\section*{Optimum noise measure: limits and scaling for a transistor model at 500 GHz}

\subsection*{1. Conventions and the eigenvalue}

Phasors are rms and vary as $e^{+j\omega t}$; port currents flow inward. A linear noisy two-port in a narrow band $\Delta f$ obeys
\begin{equation}
V=ZI+E,\qquad C=\langle EE^\dagger\rangle ,
\end{equation}
with $E$ the open-circuit noise voltages. Premises: $C$ is positive definite and $Z+Z^\dagger$ is invertible. Define
\begin{equation}
N=-\tfrac12\,(Z+Z^\dagger)^{-1}C=H^{-1}C,\qquad H=-2(Z+Z^\dagger).
\end{equation}

Connect a source $Z_s$, with $R_s=\mathrm{Re}\,Z_s>0$ and noise temperature $T_0$, to port 1. With port 2 open,
\begin{equation}
V_2=E_2+a(E_s-E_1),\quad a=\frac{Z_{21}}{Z_{11}+Z_s},\quad Z_{\rm out}=Z_{22}-aZ_{12}.
\end{equation}
The exchangeable power of a one-port is $\langle|E|^2\rangle/(4\,\mathrm{Re}\,Z)$. Hence, with $R_{\rm out}=\mathrm{Re}\,Z_{\rm out}$,
\begin{equation}
G=\frac{|a|^2R_s}{R_{\rm out}},\qquad F-1=\frac{\langle|E_2-aE_1|^2\rangle}{4kT_0\Delta f\,|a|^2R_s}.
\end{equation}
Put $x=(-a^*,1)^T$. Then $x^\dagger E=E_2-aE_1$. Using $a^*Z_{21}=|a|^2(Z_{11}+Z_s)$ gives $x^\dagger Zx=Z_{\rm out}-|a|^2Z_s$, so $x^\dagger Hx=4(|a|^2R_s-R_{\rm out})$. The noise measure becomes
\begin{equation}
M=\frac{F-1}{1-1/G}=\frac{1}{kT_0\Delta f}\,\frac{x^\dagger Cx}{x^\dagger Hx}.
\label{eq:ray}
\end{equation}

\textbf{Bound.} The inverse quotient $x^\dagger Hx/x^\dagger Cx$ cannot exceed the largest eigenvalue of $C^{-1}H=N^{-1}$. If $N$ has a positive eigenvalue, call the smallest positive one $\lambda_+$. Every positive $M$ then satisfies
\begin{equation}
M\ge M_{\rm opt}=\frac{\lambda_+}{kT_0\Delta f}.
\end{equation}

\textbf{Embedding.} Let a lossless four-port have inner ports $a$ and outer ports $b$, with $Z_{aa}$ and $Z_{bb}$ skew-Hermitian and $Z_{ab}=-Z_{ba}^\dagger$. Eliminating the inner ports gives
\begin{equation}
Z'=Z_{bb}+D^\dagger Z_{ba}^\dagger,\quad E'=D^\dagger E,\quad D^\dagger=Z_{ba}(Z+Z_{aa})^{-1}.
\end{equation}
Thus $H'=D^\dagger HD$, $C'=D^\dagger CD$ and $N'=D^{-1}ND$ for invertible $D$. The eigenvalues, and with them the bound, are unchanged.

\textbf{Attainment.} $Z_{ba}$ is free, so $D$ can map a vector $(-a^*,1)^T$ with $a\ne0$ onto the eigenvector of $\lambda_+$. $Z_{bb}$ is free, so $Z'_{21}$ can take any value, and $Z_s=Z'_{21}/a-Z'_{11}$ can have any positive real part. Let $\delta=|a|^2R_s-R_{\rm out}$, which is positive and fixed by $x^\dagger H'x/4$. Choosing $|a|^2R_s>\delta$ makes $R_{\rm out}>0$ and $G>1$. The bound is reached.

\textbf{Cascade.} Take identical stages with $G>1$, each seeing the source impedance that defines its $F$ and $G$. Friis' formula sums to $F_\infty-1=(F-1)(1+G^{-1}+G^{-2}+\dots)=M$.

\subsection*{2. Transistor model}

Model field-effect transistor of the InP HEMT kind, common source, no feedback capacitance:
\begin{itemize}
\item input: resistance $r$ in series with capacitance $C_g$;
\item output: source $g_mV_C$ in parallel with resistance $R$, where $V_C$ is the voltage on $C_g$;
\item noise: $r$ at effective temperature $T_g$, $R$ at $T_d$, uncorrelated.
\end{itemize}
With $\omega_T=g_m/C_g$ and $b=R\,\omega_T/\omega$,
\begin{equation}
Z=\begin{pmatrix} r+\dfrac{1}{j\omega C_g}&0\\[2mm] jb&R\end{pmatrix},\qquad
C=4k\Delta f\begin{pmatrix}T_gr&0\\0&T_dR\end{pmatrix}.
\end{equation}
Write an eigenvalue as $\lambda=k\Theta\,\Delta f$, so that $\Theta=MT_0$ is a temperature. The condition $\det[C+2\lambda(Z+Z^\dagger)]=0$ reads
\begin{equation}
(T_g+\Theta)(T_d+\Theta)=U\Theta^2,\qquad U=\frac{b^2}{4rR}=\frac{g_m^2R}{4r\,\omega^2C_g^2}.
\label{eq:char}
\end{equation}
Equivalently $U=(f_{\max}/f)^2$ with $f_{\max}=\tfrac12f_T\sqrt{R/r}$ and $f_T=\omega_T/2\pi$.

For $U>1$ the roots have product $-T_gT_d/(U-1)<0$, so one is positive:
\begin{equation}
\Theta=\frac{T_g+T_d+\sqrt{(T_d-T_g)^2+4UT_gT_d}}{2(U-1)} .
\label{eq:theta}
\end{equation}
For $U<1$ the product is positive and the sum $(T_g+T_d)/(U-1)$ is negative: no positive eigenvalue. At $f_{\max}$ the positive optimum ceases to exist.

\textbf{Source at the optimum.} The eigenvector gives $a=jb\,\Theta/[2r(T_g+\Theta)]$, hence
\begin{equation}
Z_s=r\left(1+\frac{2T_g}{\Theta}\right)+\frac{j}{\omega C_g},\qquad
G=U\,\frac{1+2T_g/\Theta}{(1+T_g/\Theta)^2}.
\end{equation}
$R_s$ is positive, so lossless source tuning reaches the bound in this model.

\subsection*{3. Dimensional analysis}

The seven quantities $r,R,C_g,g_m,\omega,T_g,T_d$ carry three independent dimensions (ohm, second, kelvin). Four groups remain:
\begin{equation}
\frac{\Theta}{\sqrt{T_gT_d}}=\Phi\!\left(g_mR,\ \frac rR,\ \omega rC_g,\ \frac{T_d}{T_g}\right).
\end{equation}
Equation \eqref{eq:char} merges the first three into $U=(g_mR)^2(r/R)/[4(\omega rC_g)^2]$. Put
\begin{equation}
t=\frac{\Theta}{\sqrt{T_gT_d}},\qquad s=\frac{T_g+T_d}{2\sqrt{T_gT_d}}\ge1 ,
\end{equation}
where the inequality is that of the arithmetic and geometric means. Then
\begin{equation}
t=\frac{s+\sqrt{s^2+U-1}}{U-1}.
\end{equation}
Consequences:
\begin{itemize}
\item Scaling both temperatures by one factor scales $\Theta$ by that factor.
\item If gate width $W$ enters as $g_m,C_g\propto W$ and $r,R\propto1/W$ at fixed temperatures, $U$ and $\Theta$ do not depend on $W$; $Z_s$ scales as $1/W$.
\item Equal temperatures $T$ give $s=1$ and $\Theta=T/(\sqrt U-1)$.
\end{itemize}

\subsection*{4. Regimes of the gain parameter}

\textbf{Large $U$} (small $f$, $C_g$, $r$; large $g_m$, $R$). Expand in $U^{-1/2}=f/f_{\max}$ at fixed $s$:
\begin{equation}
t=U^{-1/2}+sU^{-1}+\tfrac12(s^2+1)U^{-3/2}+\dots
\end{equation}
\begin{equation}
\Theta=\sqrt{T_gT_d}\,\frac{f}{f_{\max}}+\frac{T_g+T_d}{2}\left(\frac{f}{f_{\max}}\right)^2+\dots
\label{eq:low}
\end{equation}
The relative first correction is $s/\sqrt U$.

\textbf{$U\to1^+$} (the opposite end of each parameter). Expand the root in $(U-1)/s^2$:
\begin{equation}
t=\frac{2s}{U-1}+\frac1{2s}-\frac{U-1}{8s^3}+\dots
\end{equation}
\begin{equation}
\Theta=\frac{T_g+T_d}{U-1}+\frac{T_gT_d}{T_g+T_d}+\dots
\label{eq:high}
\end{equation}
The relative first correction is $(U-1)/(4s^2)$. With $\epsilon=1-f/f_{\max}$, $1/(U-1)=1/(2\epsilon)-3/4+O(\epsilon)$, so $\Theta$ diverges as $(T_g+T_d)/(2\epsilon)$.

The excess noise temperature of a single stage stays finite there. With $\rho=R_s/r$,
\begin{equation}
(F-1)T_0=\frac{T_g}{\rho}+\frac{T_d(1+\rho)^2}{4U\rho}\ \longrightarrow\ T_g+T_d ,
\end{equation}
since $\rho\to1$ and $U\to1$. The divergence of $M$ comes from $G\to1$.

\textbf{Intermediate window} $1\ll U\ll s^2$. It opens when one temperature far exceeds the other. Equation \eqref{eq:high} then gives $\Theta\simeq(T_g+T_d)(f/f_{\max})^2$: quadratic in frequency, against linear in \eqref{eq:low}.

\textbf{Crossover.} Equate the linear and quadratic leading laws:
\begin{equation}
U_c=\frac{(T_g+T_d)^2}{T_gT_d}=4s^2,\qquad f_c=\frac{f_{\max}}{2s}\le\frac{f_{\max}}2 .
\end{equation}
At $U_c$ the full solution exceeds the common value of the two laws by the factor
\begin{equation}
\frac{2s\left(s+\sqrt{5s^2-1}\right)}{4s^2-1},
\end{equation}
which is 2 at $s=1$ and tends to $(1+\sqrt5)/2$ as $s\to\infty$.

\subsection*{5. Regimes of the temperatures}

Fix $U>1$ and $T_d$. Insert $\Theta=T_d/(U-1)+cT_g$ in \eqref{eq:char}; first order in $T_g$ gives $c=U/(U-1)$:
\begin{equation}
\Theta=\frac{T_d+UT_g}{U-1}+O(T_g^2/T_d),\qquad T_g\to0 .
\end{equation}
A cold gate leaves the floor $T_d/(U-1)$. Equation \eqref{eq:char} is symmetric in the two temperatures, so
\begin{equation}
\Theta=\frac{T_g+UT_d}{U-1}+O(T_d^2/T_g),\qquad T_g\to\infty .
\end{equation}
Correction equals leading term at $T_g=T_d/U$ and $T_g=UT_d$. For $U\gg1$ and $T_g$ far inside these limits, $\Theta\simeq\sqrt{T_gT_d/U}$. The regimes of $T_d$ follow by exchanging the labels: crossovers at $T_g/U$ and $UT_g$.

\textbf{Local exponents.} Differentiate the logarithm of \eqref{eq:char}:
\begin{equation}
n\equiv\frac{\partial\ln\Theta}{\partial\ln f}=\frac{2}{\dfrac{T_g}{T_g+\Theta}+\dfrac{T_d}{T_d+\Theta}} .
\end{equation}
The exponents are $n$ for $C_g$, $-n$ for $g_m$, $n/2$ for $r$ and $-n/2$ for $R$. For the temperatures,
\begin{equation}
\frac{\partial\ln\Theta}{\partial\ln T_{g,d}}=\frac n2\,\frac{T_{g,d}}{T_{g,d}+\Theta},
\end{equation}
and these two add up to 1. Limits: $n\to1$ for $\Theta\to0$, $n\to2$ for $\Theta$ far between the two temperatures, $n\to\infty$ at $f_{\max}$.

\subsection*{6. Numbers at 500 GHz}

Assumed model parameters: $g_m=20$ mA/V, $C_g=5$ fF, $r=10\ \Omega$, $R=250\ \Omega$, $T_g=300$ K, $T_d=2000$ K. Reference: $T_0=290$ K; bandwidth $\Delta f=1$ GHz. All results below belong to this model.

\begin{itemize}
\item $f_T=637$ GHz, $f_{\max}=1592$ GHz, $U=10.1$, $s=1.48$.
\item $\Theta=412$ K, $\lambda_+=5.68$ pW, $M_{\rm opt}=1.42$.
\item Cascade limit: $F_\infty=2.42$, or 3.84 dB.
\item Source: $R_s=24.6\ \Omega$, $X_s=63.7\ \Omega$; stage gain $G=8.33$; single-stage excess temperature 362 K.
\item Crossover: $f_c=536$ GHz. The operating point lies below it, at $f/f_c=0.933$.
\item Relative first corrections: 0.466 in \eqref{eq:low}, 1.04 in \eqref{eq:high}.
\item Exponents: $n=1.60$ for frequency, 0.337 for $T_g$, 0.663 for $T_d$.
\item Cold-gate floor at fixed $T_d$: 219 K.
\end{itemize}

Vary one circuit parameter and hold the rest. The crossover $U=U_c$ and the loss of the positive eigenvalue, $U=1$, occur at:

\begin{center}
\begin{tabular}{lccc}
parameter & model & $U=U_c$ & $U=1$\\ \hline
$f$ (GHz) & 500 & 536 & 1592\\
$g_m$ (mA/V) & 20 & 18.7 & 6.28\\
$C_g$ (fF) & 5 & 5.36 & 15.9\\
$r$ ($\Omega$) & 10 & 11.5 & 101\\
$R$ ($\Omega$) & 250 & 218 & 24.7
\end{tabular}
\end{center}

The temperature crossovers are $T_g=197$ K and $T_g=20264$ K at fixed $T_d$, and $T_d=29.6$ K and $T_d=3040$ K at fixed $T_g$. The model lies between the two crossovers in both cases, since $T_d/U<T_g<UT_d$ is the same condition as $T_g/U<T_d<UT_g$.

Two-term forms against \eqref{eq:theta}, in kelvin:

\begin{center}
\begin{tabular}{cccc}
$f$ (GHz) & $\Theta$, full & \eqref{eq:low} & \eqref{eq:high}\\ \hline
100 & 53.54 & 53.21 & 270.0\\
500 & 411.5 & 356.8 & 512.7\\
1000 & 1727 & 940.7 & 1761\\
1500 & 18542 & 1752 & 18545
\end{tabular}
\end{center}

The low-frequency form is the closer one in the first two rows, the form near $f_{\max}$ in the last two. The change of order falls between 500 and 1000 GHz, the interval that contains $f_c$.

Over what range of frequency does each two-term form follow the full solution for $\Theta$? The plot shows all three against $f$, with $g_m=20$ mA/V, $C_g=5$ fF, $r=10\ \Omega$, $R=250\ \Omega$, $T_g=300$ K and $T_d=2000$ K held fixed. Form \eqref{eq:low} merges with the full curve at low frequency and falls below it towards $f_{\max}$, whereas \eqref{eq:high} lies far above it at low frequency and joins it beyond $f_c$.

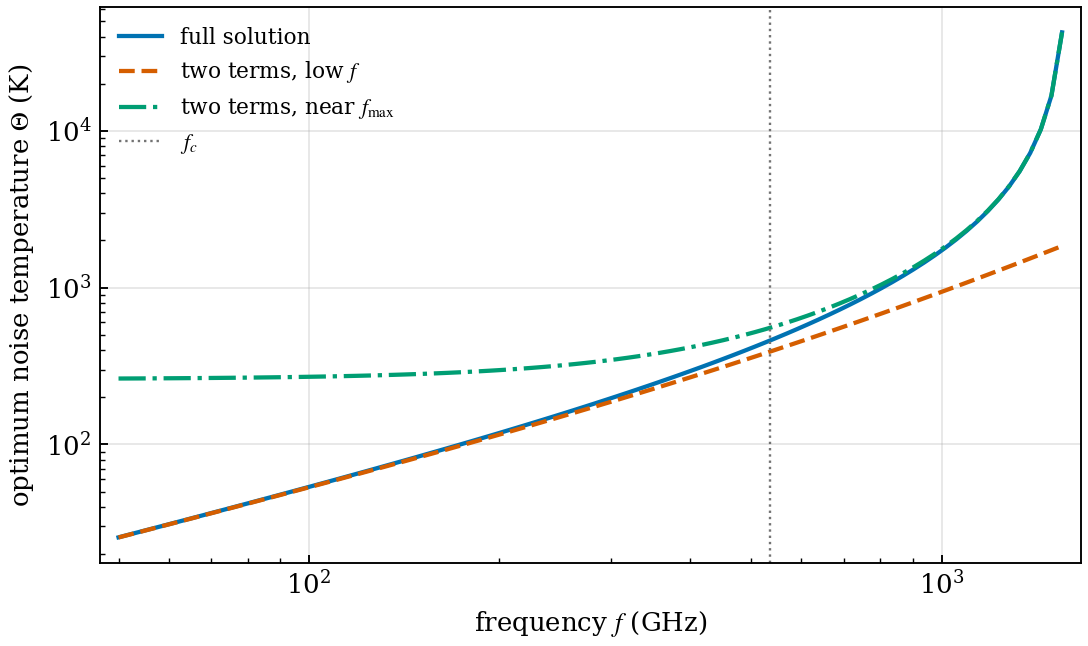

